## How fast does ozone disappear in alkaline ozonated water?

I want the instantaneous ozone loss rate in an alkaline resist-stripping bath with 100 ppm ozone by mass and little scavenger. My mechanism, with X standing for $\mathrm{HO_2^\bullet}$ and $\mathrm{O_2^{\bullet-}}$ together, is

1. Initiation: $\mathrm{O_3 + OH^- \to 2\,X}$, rate constant $k_1$
2. Conversion: $\mathrm{X + O_3 \to HO^\bullet}$ + non-radical products, rate constant $k_x$
3. Propagation: $\mathrm{HO^\bullet + O_3 \to X + O_2}$, rate constant $k_p$
4. Termination: $\mathrm{HO^\bullet + S \to}$ products that do not attack ozone, rate constant $k_s$

There are no other ozone or radical losses, and both radicals are in steady state. What is $-d[\mathrm{O_3}]/dt$?

---

## Answer

Write $r_1=k_1[\mathrm{OH^-}][\mathrm{O_3}]$ for the initiation rate and $x=k_p[\mathrm{O_3}]/(k_s[\mathrm S])$ for the ratio of propagation to termination.

### A wrong attempt

**This attempt gives a wrong answer.**

Initiation makes two radicals and termination removes one, so $2r_1=k_s[\mathrm S][\mathrm{HO^\bullet}]$. Propagation therefore runs at $k_p[\mathrm{HO^\bullet}][\mathrm{O_3}]=2x\,r_1$. Each propagation event destroys one ozone molecule and returns one X, which destroys another. The chain thus costs $4x\,r_1$.

An initiation event costs one ozone molecule, which adds $r_1$:

$$-\frac{d[\mathrm{O_3}]}{dt}=r_1(1+4x)\qquad\textbf{(wrong)}$$

### The symptom

Let $[\mathrm S]\to\infty$ at fixed ozone and hydroxide concentrations, so that $x\to0$. The wrong formula then gives one ozone molecule lost per initiation. But S captures $\mathrm{HO^\bullet}$, not X. Both X from initiation must still consume an ozone molecule before S can stop the chain. The limit has to be $1+2=3$.

### The faulty line

It is "An initiation event costs one ozone molecule." That counts step 1 and omits the first conversion of each of the two new X. The $4x$ term covers only the X returned by propagation.

### The mended derivation

The two steady-state balances are

$$\begin{aligned}
\mathrm X:&\quad 2r_1+k_p[\mathrm{HO^\bullet}][\mathrm{O_3}]=k_x[\mathrm X][\mathrm{O_3}]\\
\mathrm{HO^\bullet}:&\quad k_x[\mathrm X][\mathrm{O_3}]=k_p[\mathrm{HO^\bullet}][\mathrm{O_3}]+k_s[\mathrm S][\mathrm{HO^\bullet}]
\end{aligned}$$

Adding them gives $[\mathrm{HO^\bullet}]=2r_1/(k_s[\mathrm S])$. Propagation then runs at $2x\,r_1$, and the first balance gives a conversion rate of $(2+2x)r_1$. Ozone is lost in steps 1, 2 and 3:

$$-\frac{d[\mathrm{O_3}]}{dt}=r_1+(2+2x)r_1+2x\,r_1$$

$$\boxed{-\frac{d[\mathrm{O_3}]}{dt}=k_1[\mathrm{OH^-}][\mathrm{O_3}]\left\{3+\frac{4k_p[\mathrm{O_3}]}{k_s[\mathrm S]}\right\}}$$

### Size of the error in your bath

With an assumed solution density of 1000 kg/m³ and a molecular mass of 48.00 amu, 100 ppm is $[\mathrm{O_3}]=$ 2.08 mol/m³. The remaining inputs are assumed model parameters:

| Quantity | Assumed value |
|---|---|
| $k_1$ | 0.1 m³/(mol s) |
| $k_p$ | 10⁵ m³/(mol s) |
| $k_s$ | 10⁶ m³/(mol s) |
| $[\mathrm{OH^-}]$ | 0.01 mol/m³ |
| $[\mathrm S]$ | 0.01 mol/m³ |

They give $x=$ 20.8, and the two formulas compare as follows:

| | Ozone lost per initiation | Loss rate, mol/(m³ s) |
|---|---|---|
| Wrong | 84.3 | 0.176 |
| Correct | 86.3 | 0.180 |

The slip lowers the rate by $2r_1=$ 0.00417 mol/(m³ s), a relative error of

$$\frac{2}{3+4x},$$

which is 2.32 % here. This fraction grows as scavenger is added at fixed ozone concentration and tends to $2/3$ as $x\to0$. Low scavenger content therefore hides the mistake in the total, although two ozone molecules are still missing from every initiation event.

The plot below shows the ozone lost per initiation according to both formulas as $[\mathrm S]$ varies, with $[\mathrm{O_3}]$ fixed at 2.08 mol/m³, $k_p$ at 10⁵ m³/(mol s) and $k_s$ at 10⁶ m³/(mol s). At the scavenger content of your bath the curves nearly coincide on the logarithmic scale, while with more scavenger they separate and level off towards 3 and 1.

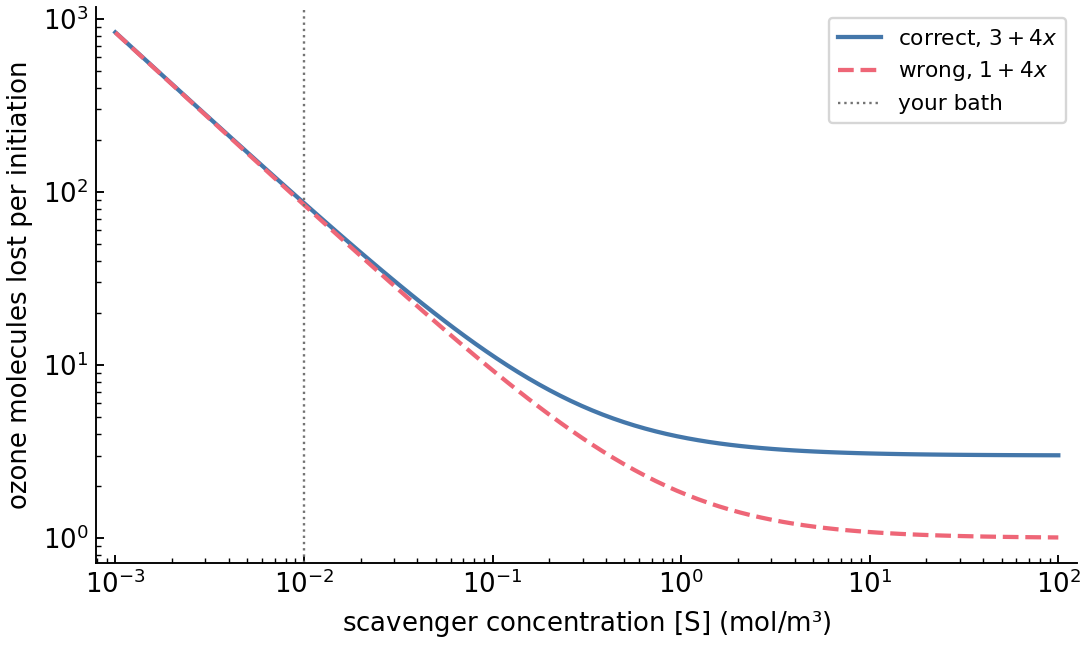

